Lévy statistics of subrecoil cooling

1. Premises and notation

Independent atoms move in D dimensions, p is the modulus of the momentum, and θ is the interaction time.

(P1) The trap is the ball p < p₀, of volume V in momentum space. A trapped atom keeps its momentum until it makes a quantum jump, which occurs at the time-independent rate

R(p) = (p/p₀)^α/τ₀, with α > 0. (1)

(P2) Every jump takes the atom out of the trap. Friction is represented by a constant rate 1/τ_r at which an atom outside returns, so the mean recycling time τ_r is finite.

(P3) A returning atom lands with uniform probability in the ball, independently of its past.

(P4) At θ = 0 all atoms are outside the trap.

Let ρ(p,θ) be the probability density in the trap, f = ∫ρ d^Dp the trapped fraction and n = 1 − f the fraction outside. A tilde denotes the Laplace transform, ñ(s) = ∫₀^∞ n(θ) e^(−sθ) dθ. Γ is the gamma function and γ(a,x) = ∫₀^x t^(a−1) e^(−t) dt. The sign ≈ means that the ratio of the two sides tends to 1 in the stated limit.

2. Distribution of trapping times

Put u = τ₀R = (p/p₀)^α. By (P3), the probability of landing below p is (p/p₀)^D = u^μ, where

μ = D/α. (2)

Hence u has the density μu^(μ−1) on 0 < u < 1. By (P1), an atom with given u is still trapped after a time τ with probability e^(−uτ/τ₀). The mean survival probability is therefore

Ψ(τ) = ∫₀¹ μu^(μ−1) e^(−uτ/τ₀) du.

The density of trapping times is P = −dΨ/dτ. Differentiating and substituting t = uτ/τ₀ gives

P(τ) = (μ/τ₀)(τ₀/τ)^(1+μ) γ(1+μ, τ/τ₀).

For τ/τ₀ → ∞ the incomplete gamma function tends to Γ(1+μ), so

P(τ) ≈ μΓ(1+μ) τ₀^μ/τ^(1+μ). (3)

The mean trapping time is the average of τ₀/u:

⟨τ⟩ = τ₀ ∫₀¹ μu^(μ−2) du = μτ₀/(μ − 1) for μ > 1. (4)

For μ ≤ 1 this integral diverges at u = 0.

3. Laplace transform and Lévy law

Transforming Ψ under the integral sign gives

Ψ̃(s) = (1/V) ∫ d^Dp/(s + R) = τ₀ ∫₀¹ μu^(μ−1) du/(u + sτ₀). (5)

Let s → 0. For μ < 1 substitute u = sτ₀v and use Euler's integral ∫₀^∞ v^(μ−1) dv/(1 + v) = π/sin πμ. For μ = 1 the integral (5) equals τ₀ ln(1 + 1/(sτ₀)). For μ > 1 it converges monotonically to (4). Thus

μ < 1: Ψ̃ ≈ Cτ₀(sτ₀)^(μ−1), with C = πμ/sin πμ; (6a)
μ = 1: Ψ̃ ≈ τ₀ ln(1/(sτ₀)); (6b)
μ > 1: Ψ̃ ≈ ⟨τ⟩. (6c)

Since P = −dΨ/dτ and Ψ(0) = 1, we have P̃ = 1 − sΨ̃. For μ < 1 this gives 1 − P̃ ≈ C(sτ₀)^μ. Successive trapping times are independent, so their transforms multiply. The sum of N of them, divided by τ₀N^(1/μ), has in the variable σ the transform

[P̃(σ/(τ₀N^(1/μ)))]^N → exp(−Cσ^μ) as N → ∞.

By the continuity theorem for Laplace transforms, the scaled sum tends to the one-sided Lévy law of index μ. The time spent in N trapping periods thus grows as N^(1/μ), faster than the time spent in N recycling periods, which grows as Nτ_r by the law of large numbers.

4. Rate equations

Premises (P1) to (P4) give

∂ρ/∂θ = n/(Vτ_r) − Rρ,
dn/dθ = −n/τ_r + ∫Rρ d^Dp, (7)

with n(0) = 1 and ρ(p,0) = 0. The first equation transforms to ρ̃ = ñ/[Vτ_r(s + R)]. Insert this into the normalisation ñ + ∫ρ̃ d^Dp = 1/s and use (5):

ñ(s) = τ_r/[s(τ_r + Ψ̃(s))]. (8)

To invert (8) at long times we first show that n is monotone. Put n = a√τ_r and ρ = φ/√(VR). Then (7) becomes a linear system for the pair (a, φ) with the same coupling √(R/(Vτ_r)) in both directions. Its generator is bounded and symmetric, with the quadratic form

−∫[a/√(Vτ_r) − φ√R]² d^Dp ≤ 0.

By (P4), n(θ) is a diagonal element of the exponential of θ times this generator. The spectral theorem then makes n a mixture, with positive weights, of functions e^(−xθ) with x ≥ 0. Hence n does not increase.

5. Trapped fraction

Karamata's Tauberian theorem states the following. If n is monotone and ñ(s) ≈ s^(−ν)L(1/s) as s → 0, with ν > 0 and L slowly varying (a constant or the reciprocal of a logarithm, for instance), then n(θ) ≈ θ^(ν−1)L(θ)/Γ(ν) as θ → ∞.

For μ ≤ 1, Ψ̃ diverges as s → 0, so (8) gives ñ ≈ τ_r/(sΨ̃). For μ < 1 this is τ_r/[C(sτ₀)^μ], and the theorem applies with ν = μ. For μ ≥ 1 it applies with ν = 1. Using CΓ(μ) = πΓ(1+μ)/sin πμ, we obtain

μ < 1: 1 − f ≈ K(τ_r/τ₀)(τ₀/θ)^(1−μ), with K = sin πμ/[πΓ(1+μ)]; (9a)
μ = 1: 1 − f ≈ τ_r/[τ₀ ln(θ/τ₀)]; (9b)
μ > 1: f → ⟨τ⟩/(⟨τ⟩ + τ_r) < 1. (9c)

The trapped fraction therefore tends to 1 if and only if μ ≤ 1: as a power of θ for μ < 1, and logarithmically for μ = 1. For α = 2, the dimensions D = 1, 2 and 3 realise the three cases in turn.

6. Width, tails and weight of the peak

Integrating the first of equations (7) gives

ρ(p,θ) = (1/(Vτ_r)) ∫₀^θ n(t) e^(−R(θ−t)) dt. (10)

Define p_θ by R(p_θ)θ = 1, and a scaled variable z:

p_θ = p₀(τ₀/θ)^(1/α), z = Rθ = (p/p_θ)^α. (11)

Put t = θy and ν = min(μ, 1). By (9), n(θy)/n(θ) → y^(ν−1) as θ → ∞. This limit may be taken under the integral at fixed z. Indeed, for t above a fixed time, Potter's bound for regularly varying functions supplies an integrable majorant. Earlier times contribute a bounded amount, whereas θn(θ) diverges. The result is

ρ(p,θ) ≈ h(θ)G(z), with h(θ) = θn(θ)/(νVτ_r),
G(z) = ν ∫₀¹ y^(ν−1) e^(−z(1−y)) dy = ₁F₁(1; 1+ν; −z). (12)

The last equality is Euler's integral for the confluent hypergeometric function. For μ ≥ 1 it reduces to G = (1 − e^(−z))/z. Since G(0) = 1, h is the peak height. By (9) it grows as θ^μ, θ/ln θ or θ in the three cases.

Width. G falls monotonically from 1 to 0, so G(z_h) = 1/2 has a single root z_h, independent of θ. The half width at half maximum is

p_h ≈ z_h^(1/α) p₀(τ₀/θ)^(1/α) ∝ θ^(−1/α). (13)

Tails. For z → ∞ the integral in (12) is governed by the end point y = 1, and Laplace's method gives G ≈ ν/z. For p ≫ p_θ the scaling form therefore becomes

ρ ≈ [n(θ)τ₀/(Vτ_r)] (p₀/p)^α ∝ p^(−α). (14)

Weight. A shell of momenta has the volume V(τ₀/θ)^μ μz^(μ−1) dz. The fraction of all atoms with z below a fixed value Z is thus

W(Z) ≈ [μθn(θ)/(ντ_r)] (τ₀/θ)^μ ∫₀^Z z^(μ−1) G(z) dz. (15)

For μ < 1, equation (9a) makes the factor before the integral equal to K, independent of θ. Integrating first over z and then over y gives

∫₀^∞ z^(μ−1) G dz = μΓ(μ) ∫₀¹ y^(μ−1)(1 − y)^(−μ) dy = Γ(1+μ)π/sin πμ = 1/K.

The scaling form then carries the whole population. For μ = 1 the factor falls as 1/ln(θ/τ₀), and for μ > 1 as θ^(1−μ). The narrowing peak thus keeps a nonzero share of the atoms if and only if μ < 1.

7. Residual dark-state loss

Now add a momentum-independent jump rate R_d > 0 to (1), keeping (P2) to (P4). The survival probability gains the factor e^(−R_dτ), which cuts off the power law (3). In (8), Ψ̃(s) becomes Ψ̃(s + R_d), and the mean trapping time T = Ψ̃(R_d) is finite for every μ. The monotonicity argument of section 4 holds with R + R_d in place of R, and the Tauberian theorem with ν = 1 gives

f_∞ = T/(T + τ_r) < 1. (16)

Letting θ → ∞ in (10), with the same replacement, gives

ρ_∞(p) = (1 − f_∞)/[Vτ_r(R_d + R(p))] = ρ_∞(0)/[1 + (p/p_d)^α],
p_d = p₀(R_dτ₀)^(1/α). (17)

For R_dτ₀ < 1, p_d lies inside the trap and is the stationary half width. The loss-free width (13) equals it at θ = z_h/R_d.

8. Numerical illustration: a model of Λ-enhanced D1 grey molasses of ⁷Li

Take D = 1, with p now signed. Two ground states are coupled to one excited state by counterpropagating, blue-detuned beams of equal Rabi frequency and wave number k, at Raman resonance. The light connects |1, p − ħk⟩ and |2, p + ħk⟩ through |e, p⟩. The momentum p labels this family, and the widths below refer to it.

The combination (|2⟩ − |1⟩)/√2 is dark and (|2⟩ + |1⟩)/√2 is bright. The model represents the excited state by a light shift ħΔ and a decay rate κ of the bright state. For atomic mass M, the kinetic energies of the two ground states differ by 2ħkp/M, which couples dark and bright states with the matrix element ħg, where g = kp/M.

With the common kinetic energy removed, the complex eigenfrequencies ω obey ω(ω − Δ + iκ/2) = g². To second order in g, the dark root is ω = −g²/(Δ − iκ/2). Its population decays at the rate

R = −2 Im ω = κ(kp/M)²/(Δ² + κ²/4). (18)

We adopt (18) throughout the trap. Then α = 2, μ = 1/2 and

τ₀ = (Δ² + κ²/4)/[κ(kp₀/M)²].

The mass is M = 7.016 amu. The assumed model parameters are a wavelength 2π/k = 670 nm, Δ = 2.0 × 10⁶ s⁻¹, κ = 1.0 × 10⁶ s⁻¹, p₀ = 0.25 ħk, τ_r = 0.2 ms and R_d = 20 s⁻¹. All results below belong to this model. At the trap edge the expansion parameter is g/√(Δ² + κ²/4) = 0.097, and τ₀ = 0.107 ms.

Without loss, take θ = 10 ms, so that θ/τ₀ = 93.2. For μ = 1/2 we have K = 2/π^(3/2), and the root of G = 1/2 is z_h = 1.13. The long-time laws (9a), (13) and (15) give

f = 0.931, p_h = 0.0275 ħk, W(z_h) = 0.614.

The last number is the fraction of all atoms with |p| < p_h.

With loss, put ε = R_dτ₀ = 0.00215. Substituting u = q² in (5) gives

T = τ₀ ∫₀¹ dq/(q² + ε) = (τ₀/√ε) arctan(1/√ε) = 3.53 ms.

By (16) and (17), the trapped fraction tends to f_∞ = 0.946, and the peak becomes a Lorentzian of half width p_d = 0.0116 ħk. This width lies below the recoil momentum ħk, and the loss-free law (13) reaches it at θ = 56.5 ms.

Without loss the peak keeps rising as θ^(1/2) and narrowing as θ^(−1/2), whereas with loss it settles at the half width p_d; in both cases the tails fall as p^(−2). The figure shows, on logarithmic axes and for the model parameters above, the scaling form (12) at θ = 10 ms, 100 ms and 1.0 s, together with the stationary Lorentzian (17) for R_d = 20 s⁻¹.

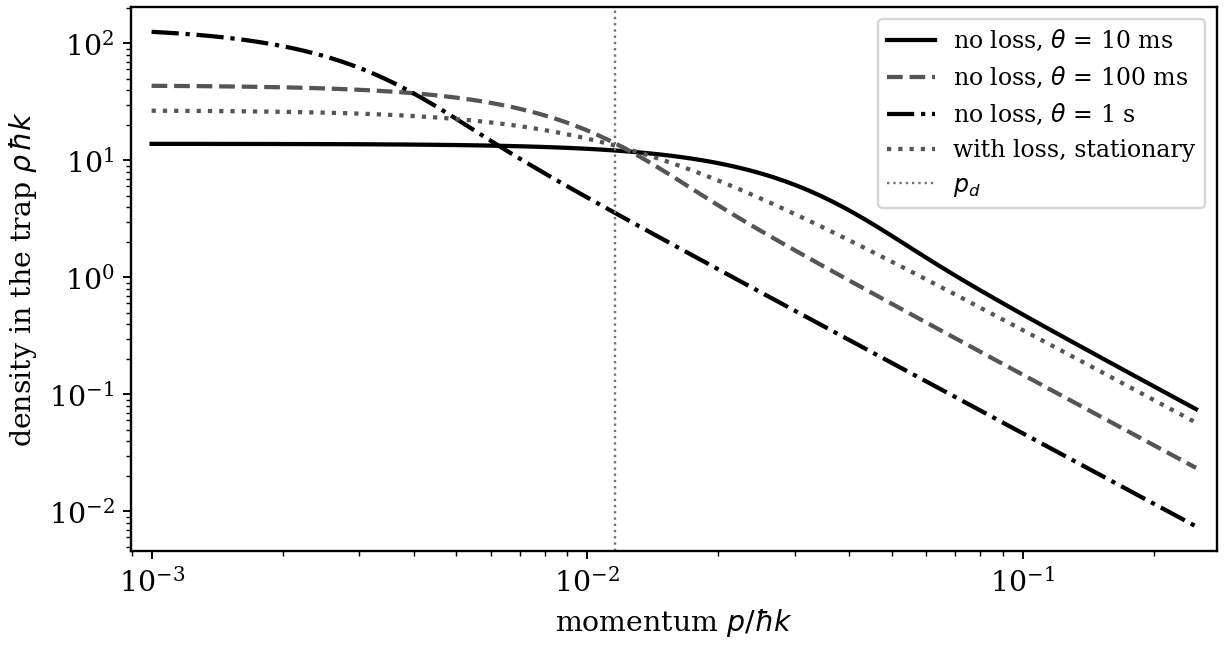

